Question: Overlap loss during the Miller interval when Cgd depends on voltage

I am estimating the turn-on loss of a GaN power transistor with a monolithic GaN driver. The total gate resistance is 1 Ω. While the drain voltage falls, I take the gate voltage as fixed at its plateau and the channel current as constant. For the energy I have been using ½ × current × bus voltage × fall time. But the gate-drain capacitance changes with drain voltage, so the fall is not a straight line. What are the fall time and the overlap energy in that case, and does the factor ½ survive?

Answer

The fall time depends on the total gate-drain charge, but the energy depends on the voltage at which each part of that charge is moved. With Qgd = ∫₀^Vbus Cgd(v) dv, the results are

  tf = Rg Qgd / (Vd − Vp)

  E = [I Rg / (Vd − Vp)] ∫₀^Vbus v Cgd(v) dv

The factor ½ holds for a constant Cgd. If Cgd decreases as the drain voltage rises, ½ I Vbus tf is too large. Here is the derivation.

Premises and signs

All voltages are measured from the source. The drain voltage is v, the gate voltage is vg, and the interval starts at t = 0 with v = Vbus and vg = Vp.

(a) The driver applies a constant voltage Vd > Vp through the total series resistance Rg. The gate loop has no inductance, and no conduction current crosses the gate.

(b) The channel current is a strictly increasing function of vg alone, all the way down to v = 0. It equals I at vg = Vp.

(c) The channel current stays at I during the voltage fall.

(d) The gate-drain charge follows the instantaneous voltages. At vg = Vp, let q(v) be the charge on the drain side of this branch, counted from q(0) = 0. The differential capacitance is Cgd(v) = dq/dv > 0. Its argument is the drain-source voltage, with the gate held at the plateau.

Step 1: the gate current

By (b) and (c), a constant channel current requires a constant gate voltage, so vg = Vp throughout. The current through Rg is therefore constant too:

  Ig = (Vd − Vp)/Rg

The gate-source capacitance takes no current, because its voltage does not change. All of Ig passes into the gate-drain branch. The drain-side charge falls at the same rate:

  Ig = −dq/dt = −Cgd(v) dv/dt

Both Ig and Cgd are positive, so v falls monotonically. Each voltage is passed once, and time can be replaced by voltage as the integration variable:

  dt = −Cgd(v) dv / Ig

Step 2: the fall time

Integrate from v = Vbus to v = 0. The minus sign reverses the limits:

  tf = (1/Ig) ∫₀^Vbus Cgd(v) dv = Qgd/Ig = Rg Qgd/(Vd − Vp)

Step 3: the overlap energy

The channel carries I at voltage v, so it dissipates the power I v. With the same substitution,

  E = ∫₀^tf I v dt = (I/Ig) ∫₀^Vbus v Cgd(v) dv

Write W for the last integral. Inserting Ig gives

  E = I Rg W/(Vd − Vp), with W = ∫₀^Vbus v Cgd(v) dv

This is the stated result.

Step 4: what happens to the factor ½

Dividing E by I tf gives the time-averaged drain voltage:

  v̄ = E/(I tf) = W/Qgd

So v̄ is the mean voltage weighted by Cgd. For constant Cgd it is Vbus/2, which gives E = ½ I Vbus tf.

For a varying Cgd, compare W with ½ Vbus Qgd. Put v = Vbus/2 + s in the upper half of the range and v = Vbus/2 − s in the lower half:

  W − ½ Vbus Qgd = ∫₀^(Vbus/2) s [Cgd(Vbus/2 + s) − Cgd(Vbus/2 − s)] ds

If Cgd decreases with v, the bracket is negative for every s > 0. Hence v̄ < Vbus/2, and the estimate with ½ exceeds E. In terms of the waveform, |dv/dt| = Ig/Cgd is larger at high voltage, so the drain spends less time there.

Step 5: channel current and load current

The current I is the channel current, which differs from the load current IL entering the drain from outside. Suppose the drain node also has a capacitance Cx(v) to a fixed potential. As v falls, both capacitances feed the channel:

  I = IL + Ig + Cx |dv/dt| = IL + Ig (1 + Cx/Cgd)

For a constant load current, premise (c) thus requires Cx/Cgd to be constant. I now take Cx = 0, which meets this condition and gives I = IL + Ig. The energy splits into two parts:

  E = (IL/Ig) W + W

The first part is the energy delivered by the external circuit, IL ∫ v dt. The second comes from the gate-drain branch and the driver, as an energy balance shows:

• The driver supplies Vd Qgd.
• The resistor dissipates Ig² Rg tf = (Vd − Vp) Qgd.
• The difference, Vp Qgd, passes on to the transistor.
• The voltage across the gate-drain branch is v − Vp, so the branch releases ∫₀^Vbus (v − Vp) Cgd dv = W − Vp Qgd.

The last two contributions add up to W. The balance closes, and for IL > 0 the channel heat E is larger than W.

Step 6: a capacitance that can be integrated by hand

Take a model capacitance that drops from C₀ at v = 0 towards C₁ < C₀ at high voltage, with a voltage scale V₀:

  Cgd(v) = C₁ + (C₀ − C₁)/(1 + v/V₀)²

The charge follows directly:

  Qgd = C₁ Vbus + (C₀ − C₁) V₀ Vbus/(V₀ + Vbus)

For W, set x = v/V₀ and use x/(1 + x)² = 1/(1 + x) − 1/(1 + x)². Integration gives

  W = ½ C₁ Vbus² + (C₀ − C₁) V₀² [ln(1 + Vbus/V₀) − Vbus/(V₀ + Vbus)]

The waveform provides a separate check. At time t the remaining charge is Q = Ig (tf − t). Setting q(v) = Q and multiplying by V₀ + v gives

  C₁ v² + (C₀V₀ − Q) v − V₀Q = 0

The product of the two roots is negative for Q > 0, so there is one positive root:

  v(t) = {Q − C₀V₀ + √[(C₀V₀ − Q)² + 4C₁V₀Q]}/(2C₁)

Integrating I v(t) from 0 to tf reproduces I W/Ig.

Numerical illustration: 1 Ω total gate resistance

Consider a model GaN transistor with its monolithic driver. The operating conditions are

  Rg = 1 Ω
  Vd = 6 V
  Vbus = 48 V
  I = 20 A in the channel

The assumed device parameters are

  Vp = 3 V at this channel current
  C₀ = 200 pF
  C₁ = 20 pF
  V₀ = 8 V

With Cx = 0 as in Step 5, the formulas give:

  Gate current: Ig = 3 A
  Load current: IL = I − Ig = 17 A
  Gate-drain charge: Qgd = 2.19 nC
  Fall time: tf = 0.731 ns
  Weighted integral: W = 35.6 nJ
  Mean drain voltage: v̄ = 16.2 V
  Overlap energy: E = 237 nJ per turn-on

Of this energy, 202 nJ comes from the external circuit and 35.6 nJ from the gate-drain branch and driver together.

Your formula ½ I Vbus tf would give 351 nJ, which is 1.48 times the energy E of this model.

The drain voltage v is plotted against time for the model capacitance and for a constant capacitance with the same Qgd, at Rg = 1 Ω, Vd = 6 V, Vp = 3 V and Vbus = 48 V, with C₀ = 200 pF, C₁ = 20 pF and V₀ = 8 V. Both falls take the same time, but the model curve drops steeply at first and stays below the straight line until the end. The area under each curve, multiplied by I, is the overlap energy, so the straight line gives the larger value ½ I Vbus tf.

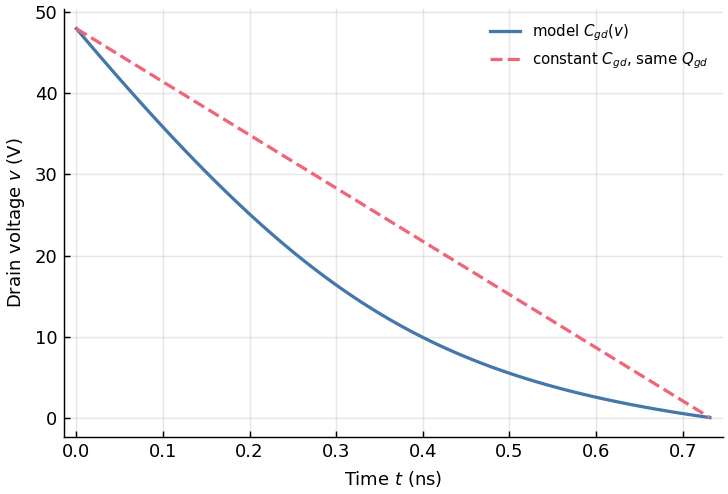

